Glide-limited threading density in a graded GaAsP buffer

Lecturer: Here is the problem. A model GaAsP buffer is grown on a (001) GaP/Si template at 700 °C. During the stage we study, the surface rises at r = 1 nm/s through a thickness H = 4000 nm, and the misfit f of the newly grown material rises linearly by Δf = 2 %. The elastic strain at the surface is to stay at ε = 0.2 %. Misfit and strain are both measured relative to the template lattice, to first order, and both are quoted as magnitudes of the same sign.

Threads glide at the lateral speed v = v₀ εᵐ exp(−U/kT). The kinetic parameters are assumed: v₀ = 10⁵ m/s, m = 1 and U = 1.5 eV. The lattice parameter is also assumed, a = 0.55 nm, and is held constant through the stage.

(a) What threading density ρ holds the strain at ε?
(b) The template supplies N = 8 × 10⁵ cm⁻² threads. None are created or lost. To what strain does the surface tend, and what strain does it have at the end of the stage if it starts at ε?
(c) What growth rate would let N threads hold the strain at ε?
(d) At the original growth rate, what temperature would do the same?

Student: Before any formula, what exactly are we counting? A dislocation half-loop has two threads. Does it count once or twice?

Lecturer: Twice. ρ is the number of threads that meet the surface, per unit area. Let x and y be the two orthogonal in-plane ⟨110⟩ directions. A gliding thread trails a misfit line. A line along y relieves strain along x, and a line along x relieves strain along y. Half the threads serve each direction, and all of them move at the same speed v.

Student: Then the two ends of a half-loop move apart at 2v. Shouldn't that put another factor of 2 in the relaxation rate?

Lecturer: Let's count and see. Take the threads that trail lines along y. Their density is ρ/2. Suppose half of these move towards +y and half towards −y, so each group has density ρ/4. Now draw a section at y = y₀ and wait for a time t.

A thread moving towards +y has passed the section if it started between y₀ − vt and y₀. That gives (ρ/4)vt new lines per unit width along x. A thread moving towards −y has passed if it started between y₀ and y₀ + vt, which gives another (ρ/4)vt. The total is

new lines per unit width = ρvt/2.

The separation speed 2v is already in this count, because both ends of the half-loop are in ρ.

Student: You've assumed that there is always another thread further back, ready to arrive.

Lecturer: Yes, and that is a premise: the wafer is laterally uniform, no thread is blocked, and none reaches an edge. Next we need the strain relieved by one line.

Student: One Burgers vector per line, surely? Or does part of it do nothing for the misfit?

Lecturer: Part of it does nothing for this strain component. Take a line along [1̄10] with Burgers vector b = (a/2)[101]. Both directions lie in a {111} glide plane. The useful part of b is its component in the growth plane and perpendicular to the line, which means along the unit vector [110]/√2:

b_eff = (a/2)(1, 0, 1)·(1, 1, 0)/√2 = a/(2√2).

We take every line to have this magnitude of b_eff and the sign that relieves the misfit. Numerically,

b_eff = (0.55 nm)/(2√2) = 0.194 nm.

If there are n lines per unit width, the relieved strain is δ = b_eff n. So the relaxation rate along x is

dδ/dt = b_eff ρv/2.

By the same count, the rate along y is equal.

Student: Some of those lines are buried deep in the buffer. Why should the surface care about them?

Lecturer: Because δ here is the relaxation of the surface layer relative to the template. Each line below the surface shifts the material above it by b_eff relative to the material beneath. The surface layer therefore collects the shifts from all the lines under it.

Now add growth. Define the misfit gradient g = df/dz. The surface height rises at r, so the misfit of the surface material rises at gr. The elastic strain is ε = f − δ, hence

dε/dt = gr − b_eff ρv/2.

Steady relaxation means dε/dt = 0, and therefore

ρ = 2gr/(b_eff v), with v = v₀ εᵐ exp(−U/kT).

Student: I still want to attack that 2. Suppose I put all the threads into lines along y. They would relax x at twice the rate, so couldn't I manage with half as many?

Lecturer: For x, yes. But along y the relaxation rate would then be zero, and the elastic strain there would grow at gr. Each direction needs its own gr/(b_eff v) threads. The sum of the two needs is 2gr/(b_eff v), and an equal split meets both with no surplus.

Student: Fine. Numbers, with units, please.

Lecturer: The gradient first:

g = Δf/H = 2 %/(4000 nm) = 50 cm⁻¹.

The misfit rate is

gr = (50 cm⁻¹)(1.00 × 10⁻⁷ cm/s) = 5.00 × 10⁻⁶ s⁻¹.

The absolute temperature is T = (700 + 273.15) K = 973.15 K, so kT = 0.08386 eV and U/kT = 17.89. The glide speed is

v = (10⁵ m/s)(0.00200)^1 exp(−17.89) = 3.41 × 10⁻⁴ cm/s.

For part (a),

ρ = 2(5.00 × 10⁻⁶ s⁻¹)/[(1.94 × 10⁻⁸ cm)(3.41 × 10⁻⁴ cm/s)] = 1.51 × 10⁶ cm⁻².

The seconds cancel, and two powers of centimetre remain in the denominator.

Student: Can we check that against the misfit we started with? I don't trust a density I can't add back up.

Lecturer: We can. The stage lasts H/r = 4000 s. In that time each thread glides vH/r = 1.36 cm, and the number of new lines per unit width is

ρvH/(2r) = 1.03 × 10⁶ cm⁻¹.

Multiply by b_eff and you recover a relieved strain of 2 %, which equals Δf. It has to: the elastic strain was held fixed, so the whole rise in misfit went into relaxation.

Student: But the template has N threads, and N is smaller than ρ. Does the formula create the missing ones?

Lecturer: No. It states what is required at the chosen strain. In part (b) the density is fixed, so the strain becomes the unknown. Put N in place of ρ in the rate equation. The new steady strain ε_N satisfies

gr = b_eff N v₀ ε_Nᵐ exp(−U/kT)/2.

The original condition has the same left side, with ρεᵐ in place of Nε_Nᵐ. Hence

ε_N = ε(ρ/N)^(1/m).

With our values,

ε_N = (0.2 %)(1.88)^(1/1) = 0.377 %.

The smaller number of threads is balanced by a higher speed for each one.

Student: Why should the surface ever get there? Perhaps the strain just runs away.

Lecturer: Test a small departure, u = ε − ε_N. Differentiate the relaxation term with respect to strain and evaluate it at ε_N. The result is

du/dt = −(mgr/ε_N)u.

The coefficient is negative for positive m, so the departure decays. For m = 1, our case, the rate equation is linear in ε and this law holds for a departure of any size.

Convert time to thickness using dh = r dt. The departure falls by a factor e over

ℓ = ε_N/(mg) = 754 nm.

The growth rate has cancelled from ℓ at given ε_N, although ε_N itself depends on r.

Student: So at the end of the stage we're close to ε_N, but not at it?

Lecturer: Let's calculate it. Starting from ε,

ε_end = ε_N − (ε_N − ε) exp(−H/ℓ) = 0.3761 %,

compared with ε_N = 0.3770 %. That completes part (b).

Student: I'd rather keep the strain at its original target. Can I just grow more slowly?

Lecturer: In this model, yes. That is part (c). Hold ε, g and T fixed, so v is fixed too. The balance with N threads gives

r_N = b_eff N v/(2g) = rN/ρ.

Therefore

r_N = (1 nm/s)(8 × 10⁵ cm⁻²)/(1.51 × 10⁶ cm⁻²) = 0.531 nm/s.

The same thickness then takes H/r_N = 7540 s instead of 4000 s.

Student: That costs reactor time. And growing slowly hasn't removed a single thread, has it?

Lecturer: No, the density is N before and after. What fell is the required density, until it matched the supply.

Part (d) makes the same match through temperature. Keep r, g and ε at their original values, and take v₀, U, m and a as independent of temperature. The speed must rise by the factor ρ/N. Calling the new temperature T_N,

exp[(U/k)(1/T − 1/T_N)] = ρ/N.

Take the logarithm and solve:

1/T_N = 1/T − (k/U) ln(ρ/N).

Here k/U = 5.74 × 10⁻⁵ K⁻¹ and ln(ρ/N) = 0.634, so

T_N = 1009 K, or 736 °C.

The required threading density ρ is plotted against growth temperature for the original growth rate, 1 nm/s, and for r_N = 0.531 nm/s, with the strain held at 0.2 % and the misfit gradient at 50 cm⁻¹. Both curves fall as the wafer gets hotter. The slower growth meets the supply N at 700 °C, the original growth only at 736 °C.

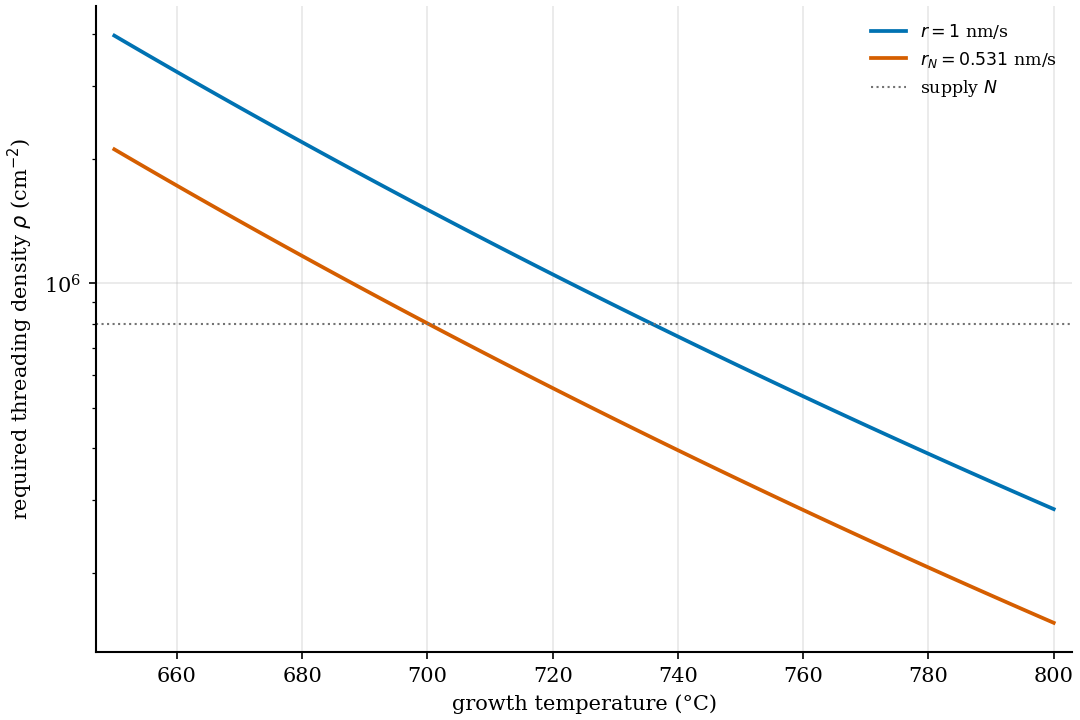

Student: Then which answer should I remember: more threads, more strain, slower growth or a hotter wafer?

Lecturer: Remember the balance that contains all four:

gr = b_eff ρ v₀ εᵐ exp(−U/kT)/2.

For this model buffer, the answers are:

(a) ρ = 1.51 × 10⁶ cm⁻² at the target strain.
(b) With N threads, the strain tends to 0.377 % and ends the stage at 0.3761 %.
(c) Growth at 0.531 nm/s holds the target strain with N threads.
(d) At the original growth rate, 736 °C does the same.

These values follow from the assumed glide parameters and lattice parameter, with uniform, unblocked threads shared equally between the two directions.